# Appendix: Boron breakthrough lag in a two-site model of a graded oxynitride

## Premises and general statement

An oxynitride film occupies $0\le x\le L$, with a boron-doped polysilicon gate at $x=0$ and silicon at $x=L$. The boron diffusivity $D(x)>0$ is set by the local nitrogen content and depends neither on time nor on the boron concentration $c$. There is no segregation, so $c$ is continuous and the flux is $-D\,\partial_x c$. The film is free of boron at $t=0$. Thereafter the gate holds $c(0,t)=c_g$, and the silicon is a sink, $c(L,t)=0$. Define the diffusion resistance

$$r(x)=\int_0^x\frac{du}{D(u)},\qquad R=r(L).$$

To treat the film and its site models together, introduce a storage weight $w(x)$, equal to 1 for the continuous film:

$$w\,\partial_t c=\partial_x(D\,\partial_x c).\tag{1}$$

Let $J(t)$ be the flux into the silicon and $Q(t)$ its time integral. Multiplying (1) by $r$ and integrating by parts with $D\,r'=1$ gives

$$\frac{d}{dt}\int_0^L w\,r\,c\,dx=c_g-RJ,$$

so that $RQ=c_gt-\int_0^L w\,r\,c\,dx$. At long times $c$ tends to the steady profile $c_g(1-r/R)$, and $Q$ approaches the line $(c_g/R)(t-t_{\rm lag})$. Its intercept is the breakthrough lag,

$$t_{\rm lag}=\frac1R\int_0^L w\,r\,(R-r)\,dx.\tag{2}$$

Reversing the nitrogen profile replaces $D(x)$ by $D(L-x)$, and hence $r(x)$ by $R-r(L-x)$. The two factors in (2) change places, so the lag is unchanged whenever $w(x)=w(L-x)$, which includes $w=1$.

## The two-site model

A single site, $w=L\,\delta(x-L/2)$, fills through the resistance $r=r(L/2)$ and drains through $R-r$. It relaxes with the time constant $Lr(R-r)/R$, which is its lag. Two sites are the fewest in which the contributions of different depths add.

Place sites of weight $h=L/2$ at $x_1=L/4$ and $x_2=3L/4$, and write $r_i=r(x_i)$. Nothing is stored between these planes or next to the boundaries, so each of the three links carries a uniform flux. Their resistances are

$$\rho_0=r_1,\qquad \rho_1=r_2-r_1,\qquad \rho_2=R-r_2.$$

With $g_k=1/\rho_k$, equation (1) becomes

$$h\dot c_1=g_0(c_g-c_1)-g_1(c_1-c_2),\qquad h\dot c_2=g_1(c_1-c_2)-g_2c_2,$$

and $J=g_2c_2$. The Laplace transform of the flux, with variable $s$, is

$$\hat J(s)=\frac{c_g\,g_0g_1g_2}{s\left[h^2s^2+h(g_0+2g_1+g_2)s+g_0g_1g_2R\right]},\tag{3}$$

where $g_0g_1+g_1g_2+g_0g_2=g_0g_1g_2R$ has been used. The bracket vanishes at $s=-\lambda_\pm$, with

$$\lambda_\pm=\frac{g_0+2g_1+g_2\pm\sqrt{(g_0-g_2)^2+4g_1^2}}{2h}.$$

Inverting (3) gives

$$J(t)=\frac{c_g}{R}\left[1-\frac{\lambda_+e^{-\lambda_-t}-\lambda_-e^{-\lambda_+t}}{\lambda_+-\lambda_-}\right].\tag{4}$$

The two-site lag $t_2$ is the time integral of the flux deficit $1-RJ/c_g$:

$$t_2=\frac1{\lambda_+}+\frac1{\lambda_-}=\frac{h(g_0+2g_1+g_2)}{g_0g_1g_2R}=\frac hR\left[\rho_0(\rho_1+\rho_2)+(\rho_0+\rho_1)\rho_2\right].$$

In terms of the site positions on the resistance scale,

$$t_2=\frac hR\left[r_1(R-r_1)+r_2(R-r_2)\right].\tag{5}$$

This is (2) for $w=h\,\delta(x-x_1)+h\,\delta(x-x_2)$, obtained here from the full transient. Each site contributes its weight times the parallel resistance of its paths to the gate and to the silicon.

Reversal exchanges $g_0$ and $g_2$. Both rates are symmetric under this exchange, so the whole flux (4) is unchanged. The boron stored per unit area in the steady state,

$$M=h(c_1+c_2)=c_gL\,\frac{\rho_1+2\rho_2}{2R},$$

changes to $c_gL-M$.

## A top-nitrided film

Take $L$ = 2 nm. Assume that the nitrogen content falls linearly from the gate to zero at the silicon, and that $\ln D$ decreases linearly with nitrogen content:

$$D(x)=D_0\,e^{-\beta(1-x/L)},\qquad r(x)=\frac{L}{\beta D_0}\left[e^\beta-e^{\beta(1-x/L)}\right].$$

The assumed parameters are $D_0$ = 10⁻¹⁷ cm²/s and $\beta$ = 2.0, so the following numbers belong to the model.

| Two-site quantity | Nitrogen at the gate | Profile reversed |
|---|---|---|
| $\rho_0$ (s/nm) | 2907 | 649 |
| $\rho_1$ (s/nm) | 2833 | 2833 |
| $\rho_2$ (s/nm) | 649 | 2907 |
| $1/\lambda_-$ (s) | 1665 | 1665 |
| $1/\lambda_+$ (s) | 502 | 502 |
| $t_2$ (s) | 2167 | 2167 |
| $M/(c_gL)$ | 0.323 | 0.677 |

The top-nitrided film stores less boron than the reversed one and has the same lag.

## Comparison with the continuous film

For this profile and $w=1$, the integral (2) gives

$$t_{\rm lag}=\frac{L^2}{D_0}\,\frac{\sinh\beta-\beta}{\beta^2(1-e^{-\beta})},\tag{6}$$

or 1881 s. The nitrogen-free limit $\beta\to0$ is $L^2/(6D_0)$, or 667 s.

For $N$ sites of weight $L/N$ at $x_i=(i-\tfrac12)L/N$, equation (2) is the midpoint sum for that integral. Summing the geometric series gives

$$t_N=\frac{L^2}{D_0\,\beta(1-e^{-\beta})}\left\{\frac{\sinh\beta}{N}\left[\frac1{\sinh(\beta/2N)}-\frac1{\sinh(\beta/N)}\right]-1\right\}.$$

| $N$ | $t_N$ (s) | Excess over (6) (%) |
|---|---|---|
| 1 | 2512 | 33.5 |
| 2 | 2167 | 15.2 |
| 4 | 1965 | 4.4 |
| 8 | 1903 | 1.1 |

Expanding in $1/N$ gives

$$t_N=t_{\rm lag}+\frac{L^2(e^\beta+1)}{24D_0N^2}+O(N^{-4}),$$

with $t_{\rm lag}$ from (6). The excess comes from concentrating the storage on planes and vanishes as $N\to\infty$. The steady flux $c_g/R$ is the same for every $N$, and so is the invariance of the lag under reversal, because the sites lie symmetrically about $L/2$.

How well do a few sites reproduce the lag as the grading steepens? The plot shows the continuous result (6) and $t_N$ for $N=1$, 2 and 4 against $\beta$, at fixed $L$ = 2 nm and $D_0$ = 10⁻¹⁷ cm²/s. Over this range the two-site and four-site lags follow the rise of (6) from above, whereas a single site overestimates the lag for weak grading and underestimates it for the steepest profiles.

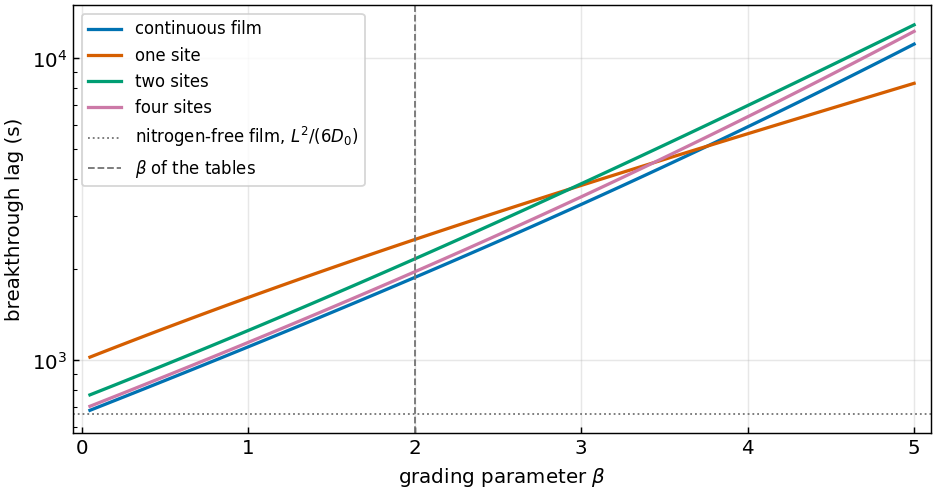

